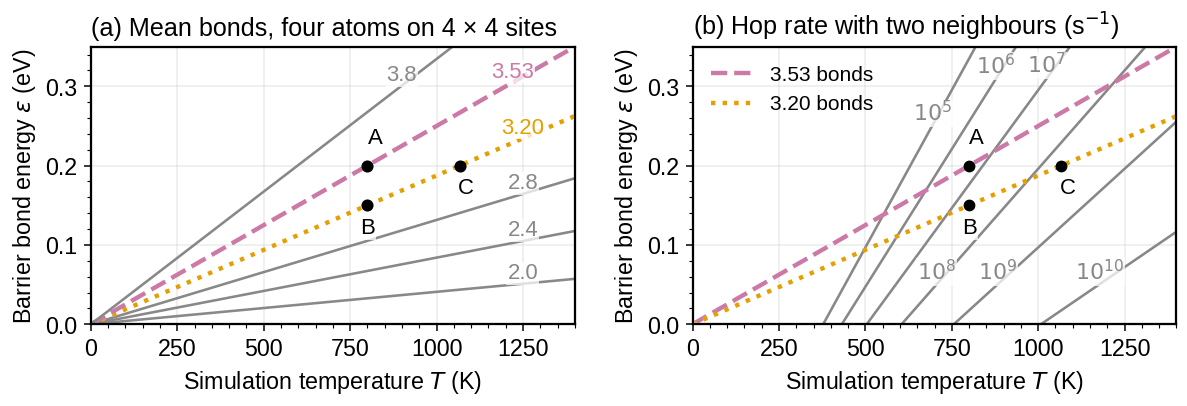

B and C lie on the same dotted line in (a), so they have the same mean number of bonds. In (b) a grey line passes between them. Same equilibrium, different speed. What sets the difference?

The model is a lattice gas: four atoms on a small periodic lattice, with round energies that stand for no particular material. An atom with $n$ occupied neighbours hops at

$$k_n=\nu\,e^{-(E_0+n\varepsilon)/k_{\rm B}T},$$

where $\nu=10^{13}\ \mathrm{s^{-1}}$ is the attempt frequency and $E_0$ the barrier of an isolated atom. The equilibrium weight of a configuration with $B$ bonds is proportional to $e^{\varepsilon B/k_{\rm B}T}$. Only $\varepsilon/T$ enters, which is why every line in (a) is a ray from the origin.

Now follow a ray in (b). With $u=\varepsilon/k_{\rm B}T$ fixed,

$$k_n=\nu\,e^{-nu}\;e^{-E_0/k_{\rm B}T}.$$

The neighbour count sits in a factor that doesn't change along the ray. If this is right, the temperature dependence there should give $E_0$ alone, even though the atom in (b) has two bonds to break.

**Test from the plot.** The dotted line meets the $10^7$ line near 735 K and the $10^8$ line near 970 K. One decade in rate therefore gives

$$E_0\approx\frac{k_{\rm B}\ln 10}{1/735-1/970}=\frac{1.984\times10^{-4}}{3.296\times10^{-4}}\approx0.60\ \text{eV}.$$

The input value is 0.60 eV. The dashed line crosses the same two grey lines at other temperatures, but its crossings give the same energy within reading error.

For comparison, I went along the horizontal grid line at $\varepsilon=0.20$ eV. There the same two grey lines are met near 840 K and 1010 K, which gives about 0.99 eV. That is the full barrier, $E_0+2\varepsilon=1.00$ eV, within reading error. So the same hop shows two activation energies, depending on the path through the plane: heating at fixed bond energy measures the whole barrier, while heating along a ray measures only the part without bonds.

**What follows for the whole simulation.** The factor $e^{-E_0/k_{\rm B}T}$ doesn't contain $n$. Between B and C, every hop rate changes by the same factor, whatever its neighbour count:

$$\exp\!\left[\frac{0.60}{8.617\times10^{-5}}\left(\frac1{800}-\frac1{1067}\right)\right]\approx8.8.$$

The relative chances of competing hops are therefore identical at B and C. Started from the same configuration with the same random numbers, a rejection-free run would make the same moves in the same order. Only the time stamps differ: C runs 8.8 times faster. The ray fixes the route as well as the equilibrium; the position along it sets the clock.

A and B have no such relation. They share a temperature but lie on different rays, so their rates differ by $e^{-n\Delta u}$, where $\Delta u$ is the difference in $u$. That factor depends on $n$, and no change of clock can remove it.

**New case: B's sequence of moves at 600 K.** Take $\varepsilon$ from the dotted line at that temperature. The slowdown relative to B is

$$\exp\!\left[\frac{0.60}{8.617\times10^{-5}}\left(\frac1{600}-\frac1{800}\right)\right]\approx18.$$

Check it in (b): B's rate is about $2.1\times10^7\ \mathrm{s^{-1}}$, and division by 18 should put the new point just to the right of one of the grey lines. Find which one. A hop with three neighbours has no panel here, but it needs no new calculation: it slows by the same 18.

For a growth run, I'd have to divide the deposition rate by 18 too. Otherwise atoms would arrive more often per hop, and the sequence would no longer be the same.